Homonuclear dipolar averaging: notes in the margin

NOTE 1. Beside "the pulses rotate the Hamiltonian": in which order?

Conventions. Hamiltonians are divided by ħ, so they are angular frequencies. In the frame rotating at the carrier frequency, two like spins 1/2 with a common shift δ have

H = δ I_z + D_zz, with I_z = I1z + I2z and D_αα = d (3 I1α I2α − I1·I2).

Here d = b(1 − 3cos²Θ)/2, where b = μ0γ²ħ/(4πr³), r is the distance between the spins and Θ is the angle between the pair axis and the static field. A pulse X is the operator exp(−i(π/2)I_x), and X̄ is its inverse; Y and Ȳ are the same for y. Pulses are instantaneous and act on both spins alike.

Problem 1. The WAHUHA cycle reads, in order of time, τ, X, τ, Ȳ, 2τ, Y, τ, X̄, τ. Find what I_z becomes in each window.

Solution. If P is the product of all pulses so far, with the latest on the left, the toggling-frame Hamiltonian is P†HP. The latest pulse therefore acts on H first. This is the reverse of the order in which the pulses act on the state.

Two rotations are needed: X†I_zX = I_y and Ȳ†I_zȲ = I_x.

Window 1: P = 1, which gives I_z.
Window 2: P = X, which gives I_y.
Window 3, of length 2τ: P = ȲX, so that P†I_zP = X†(Ȳ†I_zȲ)X = X†I_xX = I_x.
Window 4: P = YȲX = X, which gives I_y again.
Window 5: P = X̄X = 1, which gives I_z again.

In steps of τ the axis m(t) runs through z, y, x, x, y, z. Each axis holds for 2τ out of the cycle time t_c = 6τ. The same rotation takes D_zz to D_yy and D_xx, since I1·I2 is unchanged when both spins turn together.

NOTE 2. Beside "to lowest order": what has been dropped?

Problem 2. State the first two Magnus terms and show that the second one vanishes for WAHUHA.

Solution. Write the cycle propagator as exp(−i t_c H_eff), with H_eff = H⁽⁰⁾ + H⁽¹⁾ + H⁽²⁾ + … and H̃(t) = P†HP. Then

H⁽⁰⁾ = (1/t_c) ∫ H̃(t) dt,
H⁽¹⁾ = −(i/(2t_c)) ∫dt₂ ∫dt₁ [H̃(t₂), H̃(t₁)], with 0 < t₁ < t₂ < t_c.

The series converges if the integral of the operator norm of H̃ over the cycle is below π. This is a sufficient condition.

The list z, y, x, x, y, z reads the same in both directions, so H̃(t_c − t) = H̃(t). Replace H̃ by λH̃ and call the cycle propagator U(λ). It is a product of factors exp(−iλτH̃_k) in palindromic order. Changing the sign of λ inverts every factor, and reversing the order changes nothing, so U(−λ) = U(λ)⁻¹. The exponent is therefore odd in λ. The term H⁽ᵏ⁾ carries the power λᵏ⁺¹, so every term with odd k vanishes, H⁽¹⁾ among them. The first correction to the average is H⁽²⁾.

NOTE 3. Beside "the dipolar term averages to zero": the condition on the axis

Problem 3. Let m(t) be any path of the unit vector into which z is rotated. When does the average of the dipolar term vanish? What more can be said of an isolated pair under WAHUHA?

Solution. With axis m, the dipolar term is d Σ (3 m_a m_b − δ_ab) I1a I2b, summed over a, b = x, y, z, where δ_ab is the Kronecker symbol. Its average over the cycle is

d Σ (3⟨m_a m_b⟩ − δ_ab) I1a I2b.

The nine products I1a I2b are linearly independent. For d ≠ 0 the average therefore vanishes if and only if

⟨m_a m_b⟩ = δ_ab/3.

Equal times along x, y and z satisfy this. Written out, it is the identity

D_xx + D_yy + D_zz = d (3 I1·I2 − 3 I1·I2) = 0.

The signs of the axes do not matter here, because m enters twice.

For one pair of spins 1/2 a stronger statement holds. In Pauli matrices, (σx⊗σx)(σy⊗σy) = (iσz)⊗(iσz) = −σz⊗σz, and the reverse order gives (−iσz)⊗(−iσz), which is the same. The other products behave likewise, so D_xx, D_yy and D_zz commute with each other. With δ = 0 the exponents of the six steps simply add:

U = exp[−2iτ(D_xx + D_yy + D_zz)] = 1.

For the isolated pair with ideal pulses this holds at any τ. No Magnus series is needed for the dipolar term alone.

NOTE 4. Beside "shifts are scaled by 1/√3": why not by 1/3?

Problem 4. Find the scaled shift under WAHUHA, first from the average and then without expansion for a single spin.

Solution. The average of the shift term is

δ (I_x + I_y + I_z)/3 = (δ/√3) I_n, with n = (1, 1, 1)/√3.

Each component carries 1/3, but the precession frequency is the length of the vector, δ√3/3 = δ/√3. The spin precesses about n, not about z. If the two spins have different shifts δ1 and δ2, the average is (δ1 I1n + δ2 I2n)/√3, so their difference is scaled by the same factor.

Now take one spin and no expansion. Put a = δτ. In the toggling frame the cycle is a product of rotations by a about z, by a about y, by 2a about x, by a about y and by a about z. The three middle factors multiply to

cos²a − i sin a σx − i sin a cos a σy.

Under the trace the two outer factors join into cos a − i sin a σz. The middle product has no σz part, so half the trace of the whole is cos³a. A rotation by the angle Φ has half-trace cos(Φ/2), hence

cos(Φ/2) = cos³(δτ).

For small a this gives Φ/2 = √3 a (1 − a²/6 + …). Dividing Φ by 6τ yields

ω_eff = (δ/√3) [1 − (δτ)²/6 + …].

The leading factor is the average. The correction is quadratic in τ, as the vanishing of H⁽¹⁾ requires.

NOTE 5. Beside "Lee-Goldburg gives the same factor": coincidence or not?

Problem 5. (a) Show that no common rotation of the spins that cancels the average dipolar term can have an average shift factor above 1/√3. (b) Show that continuous irradiation reaches this bound at an offset ω1/√2.

Solution. (a) The average shift term is δ⟨m⟩·I, so the factor is s = |⟨m⟩|. Let u be the unit vector along ⟨m⟩. The mean square is at least the square of the mean, so

s² = ⟨u·m⟩² ≤ ⟨(u·m)²⟩ = Σ u_a u_b δ_ab/3 = 1/3.

Equality holds if and only if u·m keeps the constant value 1/√3. The axis m must then stay on a cone about u whose half-angle has cosine 1/√3, the magic angle. The three axes of WAHUHA are three points of the cone about (1, 1, 1).

(b) Irradiate with amplitude ω1 along x at an offset Δ > 0:

H = ω1 I_x + (Δ + δ) I_z + D_zz.

Without δ and D_zz the spins turn about n = (sin θ, 0, cos θ), where tan θ = ω1/Δ, at the rate ω_e = √(ω1² + Δ²). In the frame that follows this turning, m runs uniformly round a cone of half-angle θ about n. Averaged over a full turn, the tensor ⟨m_a m_b⟩ has the eigenvalue cos²θ along n and (sin²θ)/2 across it. Inserting this in the average of Problem 3 gives

average dipolar term = [(3cos²θ − 1)/2] D_nn,
average shift term = δ cos θ I_n.

The first vanishes at cos²θ = 1/3, that is tan θ = √2 and Δ = ω1/√2. The second then becomes (δ/√3) I_n. Both schemes reach the bound for the same reason: m never leaves a magic cone.

One difference deserves a line. The shift δ itself adds to the offset and tilts the axis. To first order, cos θ grows by sin²θ δ/ω_e = 2δ/(3ω_e), and (3cos²θ − 1)/2 then grows from zero to 2δ/(√3 ω_e). A pair under D_nn has a doublet splitting of 3|d|, as shown in Problem 8, so this tilt leaves a splitting of 2√3 |dδ|/ω_e.

NOTE 6. Beside "MREV-8 scales by √2/3": where did the third component go?

Problem 6. MREV-8 is the WAHUHA cycle of Problem 1 followed by τ, X̄, τ, Ȳ, 2τ, Y, τ, X, τ. Find its dipolar average and its shift factor.

Solution. The second half differs by the exchange of X and X̄. Since X̄†I_zX̄ = −I_y and X̄†I_xX̄ = I_x, its axes are z, −y, x, x, −y, z. The dipolar average does not see the sign and vanishes as before. In the shift average the y parts of the two halves cancel:

⟨m⟩ = (4z + 4x + 2y − 2y)/12 = (x + z)/3.

Its length is √2/3. The bound of Problem 5 is missed because, with u = (1, 0, 1)/√2, the product u·m takes the value 1/√2 on x and z but 0 on ±y. The axis leaves the cone.

NOTE 7. Beside "the scaling factor": does it depend on the coupling?

Problem 7. For the isolated pair, find the shift factors of WAHUHA and MREV-8 to first order in δ but for any value of dτ.

Solution. By Problem 3, the dipolar propagator in the toggling frame is V(t) = exp[−iK(t)], where K is the sum of the commuting terms gathered so far, and V(t_c) = 1. To first order in δ, the effective shift term is the time average of δ V†I_mV.

At the start of the windows, K has the values

z: 0
y: τD_zz
x: τ(D_zz + D_yy) = −τD_xx
y: −τD_xx + 2τD_xx = τD_xx = −τD_yy − τD_zz
z: −τD_zz

Within a window K grows along D_αα, which commutes with I_α. So I_x and I_z pass unchanged. I_y is transformed by +τD_zz in its first window and by −τD_zz in its second.

D_zz has the value d/2 on the triplet states with M = ±1 and −d on the one with M = 0, and the total I_y connects M = 0 with M = ±1. Its matrix elements thus acquire phase factors exp(±3idτ/2) in one window and the conjugate factors in the other. The sum of the two windows is 2cos(3dτ/2) I_y. The effective shift term is

(δ/3) [I_x + cos(3dτ/2) I_y + I_z],

and the WAHUHA factor is √(2 + cos²(3dτ/2))/3. It equals 1/√3 in the limit dτ → 0.

In the second half of MREV-8 the sign of I_y is reversed and everything else is repeated. The y parts cancel together with their cosine. The factor √2/3 of MREV-8 therefore holds for the isolated pair at any dτ, to first order in δ.

The shift factor of the isolated pair, to first order in δ, is plotted against dτ for the two cycles. Under WAHUHA it falls from 1/√3 to the constant MREV-8 value √2/3 at dτ = π/3, where the cosine vanishes, and is back at 1/√3 at dτ = 2π/3.

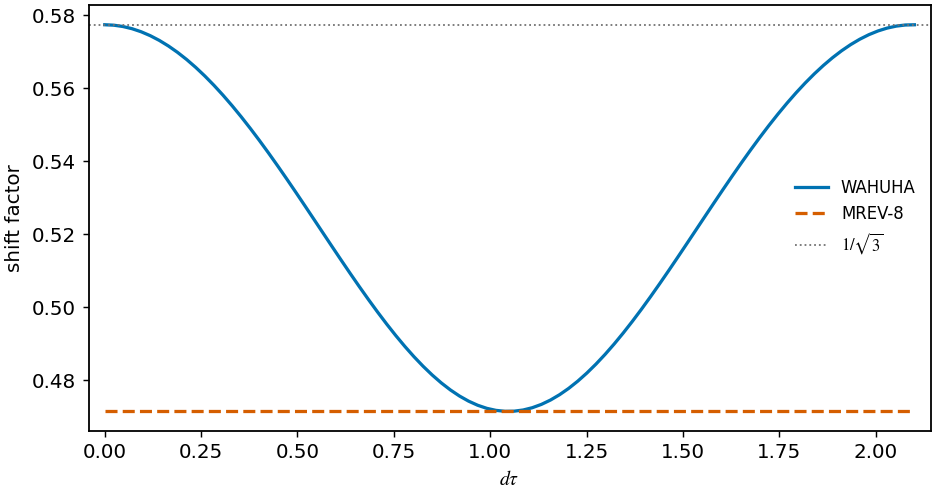

NOTE 8. Beside "a pair of protons": the result at work

Problem 8. Model an SiH₂ group in a hydrogenated silicon film as an isolated rigid proton pair with its axis along the static field. The assumed coupling is b/2π = 9000 Hz. The shift is δ/2π = 2000 Hz, the pulse spacing τ = 3 × 10⁻⁶ s, and the Lee-Goldburg amplitude ω1/2π = 100000 Hz. Compare the free spectrum with those under the three schemes.

Solution. Free pair. For Θ = 0, d = −b. The triplet levels are δ + d/2, −d and −δ + d/2, and the singlet takes no part. The two transitions lie at δ ± 3d/2, a doublet split by 3|d|/2π = 27000 Hz about the shift.

Convergence. The norm of H̃ is at most |d| + |δ|. Over one WAHUHA cycle this integrates to at most 1.24, below π, so the series of Problem 2 converges.

Prediction. To lowest order the doublet collapses to one line. Its distance from the zero-shift position is δ/√3, or 1150 Hz, under WAHUHA and Lee-Goldburg, and √2δ/3, or 943 Hz, under MREV-8. For WAHUHA at this coupling, Problem 7 refines the factor from 0.5774 to 0.5712.

Check without averaging. For the pulse cycles, multiply the full four-level propagators and diagonalise. The three triplet phases add up to zero, because D_zz and I_z are traceless in the triplet. Half the difference of the outer phases, divided by the cycle time, gives the centre of the two lines. Three times the magnitude of their sum, divided by the same time, gives the remaining splitting. For Lee-Goldburg the triplet energies of H take the place of the phases, and the movement of the centre is counted from its position at δ = 0. That position lies 248 Hz from ω_e/2π, a displacement caused by the coupling.

Scheme: shift factor; remaining splitting
WAHUHA: 0.5711; 12.5 Hz
MREV-8: 0.4712; 0.0375 Hz
Lee-Goldburg: 0.5815; 469 Hz

In this model each remaining splitting is less than a tenth of the free one. The tilt estimate 2√3|dδ|/ω_e of Problem 5 gives 509 Hz for Lee-Goldburg. The dipolar doublet has closed, while the shift survives with the factor 1/√3 or √2/3 to within one part in twenty.